Residence time in an inward-fired porous cylinder

THE STATEMENT

Beside the formula. A straight cylinder of inner radius R and length L has a porous side wall. Core gas, here purge nitrogen carrying a trace of silane, enters through the end face z = 0 with axial speed u₀. Hot gas enters through the whole side wall with uniform radial speed v, and all the gas leaves through the end face z = L. The flow is steady, the density is constant, each cross-section is mixed, and nothing mixes along the axis. The core gas then stays in the cylinder for the time

t = [R/(2v)] ln[1 + 2vL/(Ru₀)].  (1)

Beside v. The speed v is counted positive inward. It is the volume flow per unit of geometric wall area, pores and solid together. Both v and u₀ refer to the actual temperature and pressure of the entering gas. The core supplies the volume flow Q₀ = πR²u₀ and the wall supplies W = 2πRLv. Define

k = 2v/R,  β = W/Q₀ = kL/u₀.  (2)

Here k is a rate and β a pure number, and (1) reads t = ln(1 + β)/k. The index 1 will mark the outlet.

Beside "mixed". Mixing across a section is taken as instantaneous. The composition then depends on z alone, and a marked molecule samples the whole section, so it advances at the section-mean speed u(z). Its age θ is the time since it entered.

FIRST ROUTE: FOLLOW THE POSITION OF A PARCEL

At the balance. Fix a slice between z and z + dz. At constant density, conservation of mass is conservation of volume. The excess of the outflow through the downstream face over the inflow through the upstream face equals the inflow through the rim:

πR² [u(z + dz) − u(z)] = 2πRv dz.

Hence du/dz = 2v/R = k. The factor 2/R is the perimeter divided by the area of the section. With u(0) = u₀,

u(z) = u₀ + kz,  u₁ = u₀(1 + β).  (3)

At the change from field to parcel. The speed at a fixed place is constant in time, but a parcel moves into places of higher speed. Its position obeys

dz/dθ = u₀ + kz,  z = 0 at θ = 0.

Since u is positive, the parcel passes each position once, and the variables can be separated.

At the integral. Substitute u for z, with dz = du/k:

t = ∫₀ᴸ dz/(u₀ + kz) = (1/k) ln(u₁/u₀) = (1/k) ln(1 + β).  (4)

Inserting (2) gives (1). Stopping the integral at an intermediate point and inverting gives the whole path,

z(θ) = (u₀/k) [exp(kθ) − 1].

The distance covered grows exponentially with age, so the age needed for a given distance grows as a logarithm.

SECOND ROUTE: USE DILUTION AS A CLOCK

At the idea. This route uses neither the speed profile (3) nor the path. Add to the core gas an inert tracer of concentration c₀, counted as amount per volume, and let the wall gas contain none. The outlet concentration c₁ will be found twice, once from the age of the gas and once from the flows.

At the moving slab. Take a thin slab of gas between two cross-sectional planes, each moving so that no net volume crosses it. The concentration is uniform over each plane and there is no axial mixing, so no net tracer crosses either plane. The slab keeps its tracer and gains gas through its rim.

If its thickness is Δ, its volume is V = πR²Δ and its rim has the area 2πRΔ = (2/R)V. Therefore

dV/dθ = (2v/R) V = kV,  V(θ) = V(0) exp(kθ).

The thickness has cancelled, and the position never entered: the slab grows at the same relative rate wherever it is. In the limit of a thin slab the time it takes to cross either end face vanishes, so it has a single age t on leaving. Its tracer content cV is constant, which gives

c₁ = c₀ exp(−kt).  (5)

At the overall balance. Now treat the whole cylinder as a box with two inlets and one outlet. In the steady state neither volume nor tracer accumulates:

Q₁ = Q₀ + W,  Q₁c₁ = Q₀c₀.

It follows that

c₁ = c₀/(1 + β).  (6)

At the comparison. Equations (5) and (6) describe the same outlet gas. Thus exp(kt) = 1 + β, and

t = (1/k) ln(c₀/c₁) = [R/(2v)] ln[1 + 2vL/(Ru₀)],

which is (1). The argument of the logarithm is the dilution factor of the core gas, and R/(2v) is the time in which a slab is diluted by a factor e.

WHAT EACH ROUTE ASSUMES

Common to both. The flow is steady, the radius is constant, volumes add on mixing, and there is no axial mixing. The silane is a trace: its reaction is taken to change neither the temperature nor the volume flow. Neither route uses a momentum balance, so the viscosity does not enter.

Particular to the first route. It needs the volume balance at every z, and it needs the parcel to travel at the section-mean speed. It makes no use of concentrations. Uniformity of v serves to make u linear in z. For a wall speed that varies along the cylinder the same steps give

u(z) = u₀ + (2/R) ∫₀ᶻ v(z′) dz′,  t = ∫₀ᴸ dz/u(z).

Particular to the second route. It needs a conserved tracer that stays in its slab, and an outlet tracer flow equal to Q₁c₁. It also needs k to be the same everywhere. If k varies, the comparison of (5) and (6) becomes ∫₀ᵗ k dθ = ln(1 + β), which does not fix t without the path. Indeed, crowding the same wall flow W toward the inlet makes t approach L/u₁, and crowding it toward the outlet makes t approach L/u₀, with the same dilution in both cases.

On replacing mixing by a flat profile. Let r be the distance from the axis, U the axial velocity and Uᵣ the outward radial velocity. Constant density requires

(1/r) ∂(rUᵣ)/∂r + ∂U/∂z = 0.

The field U = u₀ + kz, Uᵣ = −vr/R satisfies this equation and has the inward speed v at the wall. Every core parcel has the axial speed (3), so (1) holds with no mixing at all. The second route also survives, with c read as the section average. But each parcel moves inward as r = r(0) exp(−kθ/2), and the core gas leaves undiluted, in a thread of radius R/√(1 + β). The time (1) therefore does not establish that the silane has met the wall gas.

On dropping both. With s = r/R, the field

U = 2(u₀ + kz)(1 − s²),  Uᵣ = −vs(2 − s²)

also satisfies continuity, with the same wall speed and the same section mean. Without mixing, a parcel on the axis stays there, moves at twice the mean speed and leaves after t/2. The volume balance by itself thus does not give every core parcel the time (1).

On constant density. Both routes use this premise to add volumes, and volumes can add under another set of premises. Take ideal gases at uniform pressure p with equal, constant molar heat capacities, and let enthalpy be carried by the flow alone. Let N₀ be the molar flow of core gas entering at temperature T₀, and N(z) the molar flow of wall gas added up to z at temperature Tₕ. The enthalpy balance for the mixed temperature T(z) is

(N₀ + N) T = N₀T₀ + NTₕ.

Multiplication by the gas constant over p turns each term into a volume flow, so πR²u = Q₀ + 2πRvz. Equation (1) then holds for a cold core too, with u₀ evaluated at T₀ and v at Tₕ.

READING THE RESULT

Beside "volume over flow". Because u rises from u₀ to u₁,

L/u₁ < t < L/u₀,

and the bounds meet at L/u₀ as v → 0. The lower bound, the cylinder volume divided by Q₁, is itself a mean age. Wall gas entering at z needs the time (1/k) ln[u₁/u(z)] to leave, and a strip dz supplies the flow πR²k dz. The flow-weighted mean age of all the outlet gas is therefore

[u₀t + ∫₀ᴸ ln(u₁/u) dz]/u₁ = L/u₁,

since integration by parts gives L − u₀t for the integral. This mean includes wall gas that entered late. The silane enters at z = 0 and has the longer time t.

Beside "logarithmic". Write (1) as

kt = ln β + ln(1 + 1/β).

The last term lies between 0 and 1/β. When wall flow dominates, β ≫ 1, the time therefore grows as the logarithm of L, provided R, v and u₀ are held fixed. Doubling the length adds the time

(1/k) ln[(1 + 2β)/(1 + β)] < (ln 2)/k.  (7)

Doubling the time requires the dilution factor to be squared. Since (1 + β)² = 1 + β(2 + β), the length must be multiplied by 2 + β.

Beside "held fixed". At fixed v a longer burner takes more wall gas. If the total W is held fixed instead, β does not change, and

t = (πR²L/W) ln(1 + W/Q₀)

is proportional to L.

Beside the silane. Suppose that silane is removed by a first-order process with a uniform rate constant κ. The amount in a mixed slab decays as exp(−κθ), so the fraction of the entering silane flow that survives is

S = exp(−κt) = (1 + β)^(−κ/k).  (8)

At fixed R, v and u₀, β is proportional to L, so for large β the fraction S falls as a power of the length. The ratio of outlet to inlet concentration is S/(1 + β), which contains the dilution (6) as well as the removal.

A SHORT BURNER IN NUMBERS

Beside the inputs. The nitrogen purge is 100 slm, meaning litres per minute referred to 273.15 K and 101325 Pa. The model burner has the assumed values R = 75 mm, L = 300 mm and v = 0.2 m/s. Both streams are ideal gases entering at an assumed 1200 K, and the pressure is taken equal to the reference pressure. The rate constant is an assumed κ = 20 s⁻¹. The results below belong to this model and are not properties of silane or of a real burner.

Beside the conversion. Multiplying the standard flow by the ratio of the absolute temperatures gives Q₀ = 0.00732 m³/s, so u₀ = 0.414 m/s. The wall flow corresponds to 386 slm and exceeds the purge, with β = 3.86. With k = 5.33 s⁻¹, equation (1) gives

t = 0.297 s,

between L/u₁ = 0.149 s and L/u₀ = 0.724 s. The surviving fraction is S = 0.00266, and the concentration ratio is 5.47 × 10⁻⁴.

Beside the length. At fixed R, v and purge:

L = 150 mm:  β = 1.93,  t = 0.202 s,  S = 0.0177
L = 300 mm:  β = 3.86,  t = 0.297 s,  S = 0.00266
L = 600 mm:  β = 7.72,  t = 0.406 s,  S = 2.97 × 10⁻⁴
L = 1200 mm:  β = 15.4,  t = 0.525 s,  S = 2.75 × 10⁻⁵

Each doubling adds more time than the one before, but less than the bound (ln 2)/k = 0.130 s of (7). Doubling the time of the 300 mm burner takes a length of 1.76 m. Since L and u₀ enter (1) through their ratio, doubling the purge at the original length gives the time and surviving fraction of the first line.

The length L is varied in the plot, which shows t and its two bounds on logarithmic axes at fixed R = 75 mm, v = 0.2 m/s and u₀ = 0.414 m/s. The three times merge in a short burner, where the wall adds little gas, and have drawn apart by L = 77.7 mm, where the wall flow equals the purge and β = 1. In a long burner L/u₀ keeps rising in proportion to L and L/u₁ levels off toward 1/k = 0.188 s, while t goes on growing between them, but only logarithmically.

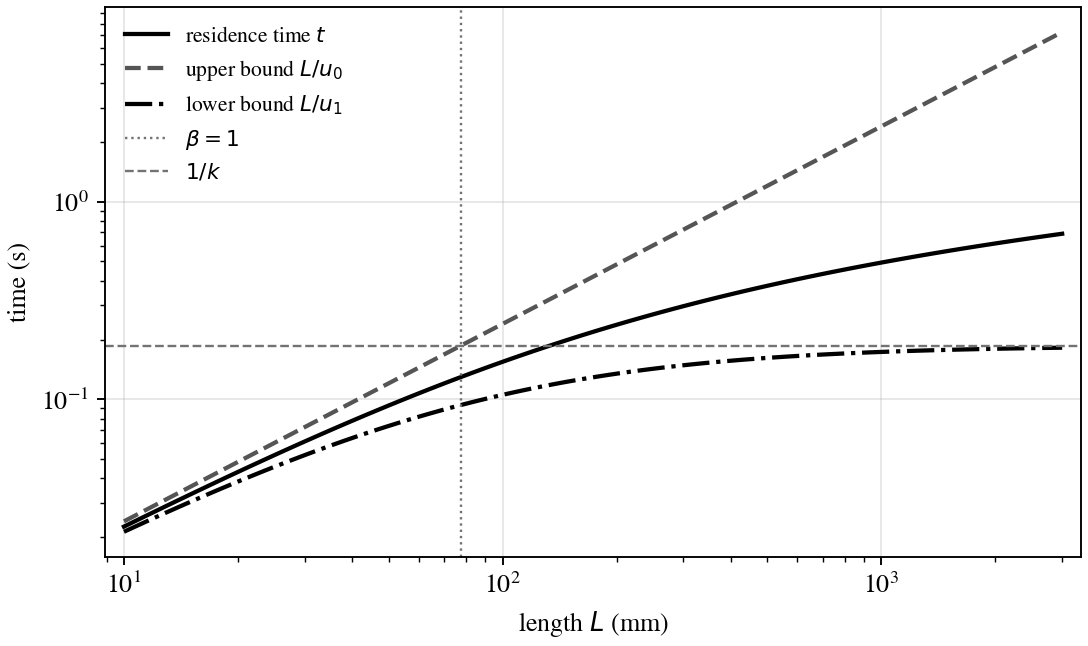

Beside the inlet temperature. If the purge enters at an assumed 300 K and is heated by mixing under the premises of the enthalpy balance, then u₀ = 0.104 m/s and t = 0.525 s. The stay is longer, but the mixed gas is cooler: it rises from the inlet temperature to 1015 K at the outlet. If κ depends on temperature, the exponent κt in (8) must then be replaced by ∫₀ᵗ κ dθ.